CHOWLA–SELBERG EXPANSION OF THE BINARY EPSTEIN ZETA FUNCTION

1. Statement

Let a, b, c be real with a > 0 and D = 4ac − b² > 0. Then Q(m,n) = am² + bmn + cn² is a positive definite quadratic form. Its Epstein zeta function is

Z(s) = Σ′ Q(m,n)^(−s), Re s > 1,

where m and n run over all integers and the prime leaves out the pair m = n = 0. The expansion reads

(1) Z(s) = 2 ζ(2s) a^(−s)
 + 2^(2s) a^(s−1) √π Γ(s−1/2) ζ(2s−1) / [Γ(s) D^(s−1/2)]
 + {2^(s+5/2) π^s / [Γ(s) √a D^(s/2−1/4)]} × Σ_{n≥1} n^(s−1/2) σ_{1−2s}(n) cos(πnb/a) K_{s−1/2}(πn√D/a).

Conventions. Powers of positive numbers are formed with the real logarithm, and roots of positive numbers are positive. ζ is the Riemann zeta function. σ_w(n) is the sum of d^w over the positive divisors d of n. K_ν is the modified Bessel function of the second kind, defined for z > 0 and complex ν by

(2) K_ν(z) = (1/2) ∫_0^∞ u^(ν−1) exp[−z(u + 1/u)/2] du.

The substitution u → 1/u gives K_{−ν} = K_ν.

2. The rectangular array of cobalt dots

A magnetic memory layer is modelled as a rectangular array of cobalt dots with pitch p along x and pitch q along y. Each dot is replaced by a point dipole of moment μ perpendicular to the plane, all moments are parallel, the array is infinite, and the surroundings are nonmagnetic. A dipole at in-plane distance r produces the field −μ₀μ/(4πr³) along the common moment direction. The total field at a site from all other dots is therefore −B, with

B = (μ₀μ/4π) Σ′ (p²m² + q²n²)^(−3/2).

This is Z(3/2) for a = p², b = 0, c = q², so D = 4p²q² and √D/a = 2q/p. With Γ(1) = 1, Γ(3/2) = √π/2 and ζ(2) = π²/6, the second term of (1) becomes 2π²/(3pq²), and the factor before the Bessel series becomes 16π/(p²q). Writing ρ = q/p,

(3) B = μ₀μ F(ρ)/(4πp³),
F(ρ) = 2ζ(3) + 2π²/(3ρ²) + (16π/ρ) Σ_{n≥1} n σ_{−2}(n) K₁(2πnρ).

For an assumed moment μ = 2 × 10⁻¹⁷ A m² and assumed pitches p = 100 nm and q = 150 nm, the ratio is ρ = 1.50. With the Bessel series cut after n = 6, the three parts of F are 2.4041, 2.9243 and 0.00115, with the sum F = 5.3296. The model field has the magnitude B = 0.0107 T and points against the moments.

Exchanging the names of the two axes leaves the lattice sum unchanged, so F(ρ) = ρ^(−3) F(1/ρ). In the exchanged form the Bessel series supplies the fraction 0.0433 of the total, against 2.15 × 10⁻⁴ in the first form. Taking the rows along the shorter pitch thus gives the smaller Bessel part here.

The plot below shows this fraction for both forms as the pitch q varies at fixed p = 100 nm, with each Bessel series cut after n = 6. The two curves cross at the square array, q = p, and on either side of it the form with its rows along the shorter pitch has the smaller Bessel part.

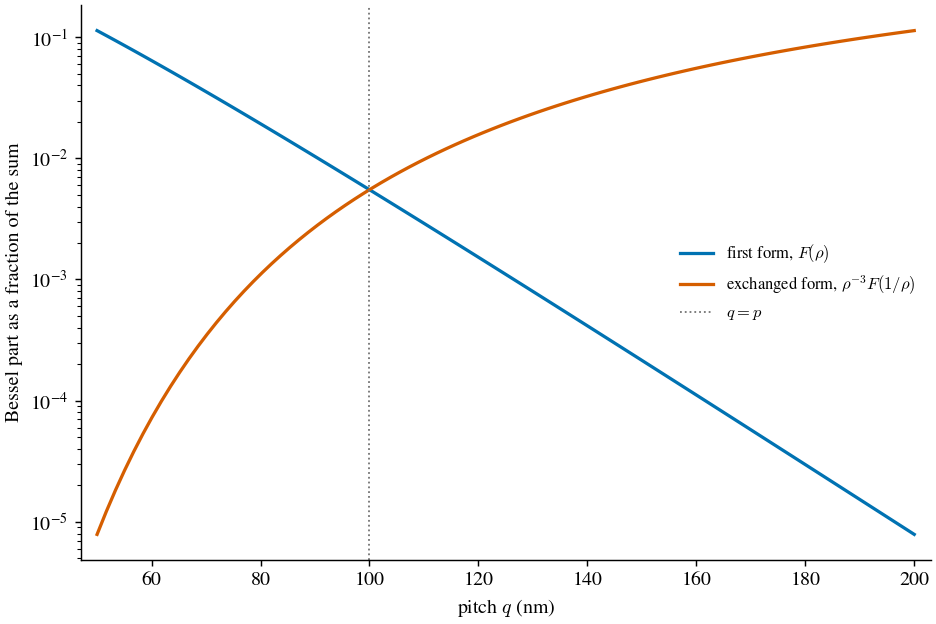

3. Facts used by both derivations

Convergence. Let λ > 0 be the smaller eigenvalue of the symmetric matrix of Q. Then Q(m,n) ≥ λ(m² + n²), and the double series converges absolutely for Re s > 1. It may be summed in any order.

Completing the square. For every pair of integers,

(4) Q(m,n) = a[(m + x_n)² + y_n²], x_n = nb/(2a), y_n = |n|√D/(2a).

The row n = 0 contains the terms a^(−s)|m|^(−2s) with m ≠ 0. Its sum is 2ζ(2s)a^(−s), the first term of (1). What remains is the sum over rows n ≠ 0, called Z₁(s).

Decay of K. Since u + 1/u ≥ 2, definition (2) gives for z ≥ z₀ > 0

(5) |K_ν(z)| ≤ K_{Re ν}(z) ≤ exp(z₀ − z) K_{Re ν}(z₀).

4. First derivation: Mellin transform and Jacobi's theta identity

Step 1, integral form. For Q > 0 and Re s > 0, Euler's integral gives

π^(−s) Γ(s) Q^(−s) = ∫_0^∞ t^(s−1) exp(−πtQ) dt.

Summing over the rows n ≠ 0 and inserting (4),

(6) π^(−s) Γ(s) Z₁(s) = Σ_{n≠0} ∫_0^∞ t^(s−1) exp(−πt n²D/(4a)) Σ_m exp[−πat(m + x_n)²] dt.

For Re s > 1 the sum over m may be taken inside, because replacing s by Re s makes every term positive and leaves a finite total.

Step 2, theta identity. Jacobi's identity for A > 0 and real x is

(7) Σ_m exp[−πA(m + x)²] = A^(−1/2) Σ_k exp(−πk²/A) exp(2πikx),

with m and k running over all integers. It is applied with A = at and x = x_n. Each term of (6) then splits into a part k = 0 and parts k ≠ 0.

Step 3, the part k = 0. Its integral is again of Euler's type:

a^(−1/2) ∫_0^∞ t^(s−3/2) exp(−πt n²D/(4a)) dt = a^(−1/2) Γ(s−1/2) [4a/(πn²D)]^(s−1/2).

The sum of |n|^(1−2s) over n ≠ 0 is 2ζ(2s−1), which converges for Re s > 1. Multiplication by π^s/Γ(s) gives

2 √π Γ(s−1/2) ζ(2s−1) a^(−1/2) (4a/D)^(s−1/2) / Γ(s).

Because 2·4^(s−1/2) = 2^(2s) and a^(−1/2) a^(s−1/2) = a^(s−1), this is the second term of (1).

Step 4, the parts k ≠ 0. For α, β > 0 the substitution t = u√(β/α) in (2) yields

(8) ∫_0^∞ t^(ν−1) exp(−αt − β/t) dt = 2 (β/α)^(ν/2) K_ν(2√(αβ)).

Here ν = s − 1/2, α = πn²D/(4a) and β = πk²/a. Hence √(β/α) = 2|k|/(|n|√D) and 2√(αβ) = π|kn|√D/a. The contribution of one pair (n,k) to Z₁(s) is

[2 π^s / (Γ(s)√a)] · [2|k|/(|n|√D)]^(s−1/2) · exp(iπknb/a) · K_{s−1/2}(π|kn|√D/a).

Step 5, collecting signs and divisors. The pairs (±n, ±k) with n, k ≥ 1 differ in the exponential alone, and their four exponentials add to 4 cos(πknb/a). The constant becomes 4·2·2^(s−1/2) = 2^(s+5/2), and the power of D is D^(−(s/2−1/4)). What is left is

Σ_{n,k≥1} (k/n)^(s−1/2) cos(πknb/a) K_{s−1/2}(πkn√D/a).

Put N = kn, so that k = N/n and (k/n)^(s−1/2) = N^(s−1/2) n^(1−2s). For fixed N the index n runs over the divisors of N, and the sum of n^(1−2s) is σ_{1−2s}(N). Renaming N as n gives the third term of (1).

Step 6, the interchange after (7). Replace s by Re s and every exponential of modulus one by 1. The k = 0 total is finite for Re s > 1. The k ≠ 0 total is finite by (5), since kn ≥ (k + n)/2 for k, n ≥ 1 makes the double sum converge exponentially. Fubini's theorem then justifies the order of sums and integrals. This completes the first derivation.

5. Second derivation: residues and a branch cut

Step 1, a single row. For real x and y > 0 define

R(s) = Σ_m [(m + x)² + y²]^(−s), Re s > 1/2.

The claim is

(9) R(s) = √π Γ(s−1/2) y^(1−2s)/Γ(s) + [4π^s y^(1/2−s)/Γ(s)] Σ_{k≥1} k^(s−1/2) cos(2πkx) K_{s−1/2}(2πky).

Take first 1/2 < Re s < 1. Let f(w) = (w² + y²)^(−s) with the principal branch. This function is analytic except on the cuts from iy to i∞ and from −iy to −i∞.

Step 2, the sum as a contour integral. The function 1/(exp[2πi(w − x)] − 1) has simple poles at w = m + x with residue 1/(2πi). Choose 0 < ε < y and a rectangle with horizontal sides Im w = ±ε and vertical sides Re(w − x) = ±(M + 1/2). On the vertical sides the denominator has modulus at least 1, while f tends to zero as M → ∞. The residue theorem therefore gives

R(s) = ∫_{Im w=−ε} f(w) dw/(exp[2πi(w−x)] − 1) − ∫_{Im w=+ε} f(w) dw/(exp[2πi(w−x)] − 1),

both lines running from left to right.

Put g = exp[2πi(w−x)]. On the upper line |g| < 1 and −1/(g − 1) = 1 + g/(1 − g). On the lower line |1/g| < 1 and 1/(g − 1) = (1/g)/(1 − 1/g). The isolated 1 gives an integral of f that may be moved to the real axis. Hence R(s) = J₀ + J₊ + J₋, with

J₀ = ∫_{−∞}^{∞} (w² + y²)^(−s) dw = √π Γ(s−1/2) y^(1−2s)/Γ(s)

by the beta integral, J₊ the upper integral of f·g/(1 − g), and J₋ the lower integral of f·(1/g)/(1 − 1/g). Since f is even, w → −w turns J₋ into J₊ with x replaced by −x.

Step 3, wrapping the cut. Move the upper line upward. The factor g decays as exp(−2π Im w), and f tends to zero at large |w|, so the distant parts of the contour contribute nothing in the limit. The line stays caught on the upper cut: it descends on the left side from i∞ to iy and rises on the right side. A small circle of radius r about iy contributes at most a constant times r^(1−Re s), which vanishes as r → 0 because Re s < 1.

For w = iv with v > y, the number w² + y² has argument +π on the right side and −π on the left side. The two values of f are (v² − y²)^(−s) exp(∓iπs), the upper sign belonging to the right side. With dw = i dv and i[exp(−iπs) − exp(iπs)] = 2 sin(πs),

J₊ = 2 sin(πs) ∫_y^∞ (v² − y²)^(−s) g/(1 − g) dv, g = exp(−2πv − 2πix).

Expanding g/(1 − g) = Σ_{k≥1} g^k and adding J₋ gives

(10) J₊ + J₋ = 4 sin(πs) Σ_{k≥1} cos(2πkx) ∫_y^∞ (v² − y²)^(−s) exp(−2πkv) dv.

The geometric series converges uniformly for v ≥ y, which allows integration term by term.

Step 4, the Bessel function. The standard representation, for z > 0 and Re ν > −1/2, is

K_ν(z) = [√π (z/2)^ν/Γ(ν+1/2)] ∫_1^∞ (u² − 1)^(ν−1/2) exp(−zu) du.

Set ν = 1/2 − s, which is allowed for Re s < 1, and v = yu, z = 2πky. The integral in (10) equals

y^(1−2s) Γ(1−s) π^(−1/2) (πky)^(s−1/2) K_{s−1/2}(2πky).

Euler's reflection formula sin(πs) Γ(1−s) = π/Γ(s) turns (10) into the Bessel series of (9). Thus (9) holds for 1/2 < Re s < 1.

Step 5, continuation of the row. The series for R(s) converges locally uniformly for Re s > 1/2. By (5) the right side of (9) does so too, and each of its terms is analytic there. The identity theorem extends (9) to Re s > 1/2.

Step 6, adding the rows. Now let Re s > 1. The rows n and −n have equal sums, as m → −m shows. Equations (4) and (9) give

Z₁(s) = 2a^(−s) Σ_{n≥1} R(s), taken at x = x_n and y = y_n.

The first part of (9) contributes 2a^(−s) √π Γ(s−1/2) ζ(2s−1) [√D/(2a)]^(1−2s)/Γ(s), which is the second term of (1). The second part has the constant

8π^s a^(−s) [√D/(2a)]^(1/2−s)/Γ(s) = 2^(s+5/2) π^s/[Γ(s)√a D^(s/2−1/4)]

and leaves the double sum of n^(1/2−s) k^(s−1/2) cos(πknb/a) K_{s−1/2}(πkn√D/a). Grouping the pairs by the product N = kn produces N^(s−1/2) times the sum of n^(1−2s) over the divisors n of N, that is N^(s−1/2) σ_{1−2s}(N). With the row n = 0 this is (1), and the second derivation is complete.

6. Continuation in s

By (5) and |σ_{1−2s}(n)| ≤ n^(1+|1−2 Re s|), the Bessel series in (1) converges locally uniformly for all complex s. The third term is therefore entire, and the right side of (1) continues Z(s) meromorphically to the whole plane.

At s = 1 the factor ζ(2s−1) has a simple pole, and Z has the residue 2π/√D. At s = 1/2 the first term has the principal part a^(−1/2)/(s−1/2). The second has the opposite one, because ζ(0) = −1/2, so the two cancel. At s = 1/2 − j with j = 1, 2, 3, … the pole of Γ(s−1/2) is removed by the zero ζ(−2j) = 0. Thus s = 1 is the sole pole of Z.

7. What each route assumes

Both routes assume real coefficients, a > 0, D > 0 and Re s > 1 for the double series. Both use absolute convergence to sum by rows and to regroup by divisors.

The first route assumes Jacobi's theta identity (7), Euler's integral for Γ, and Fubini's theorem. It works with Re s > 1 throughout, and needs no complex integration beyond what a proof of (7) may use.

The second route assumes the residue theorem, the principal branch of a complex power, the beta integral, the reflection formula for Γ, and the representation of K_ν over u > 1. Its cut integral requires Re s < 1, so it also assumes the identity theorem to carry each row to Re s > 1. It uses neither the theta identity nor a Mellin transform.

The field in section 2 rests in addition on point dipoles, parallel perpendicular moments, an infinite regular array and the assumed values of μ, p and q.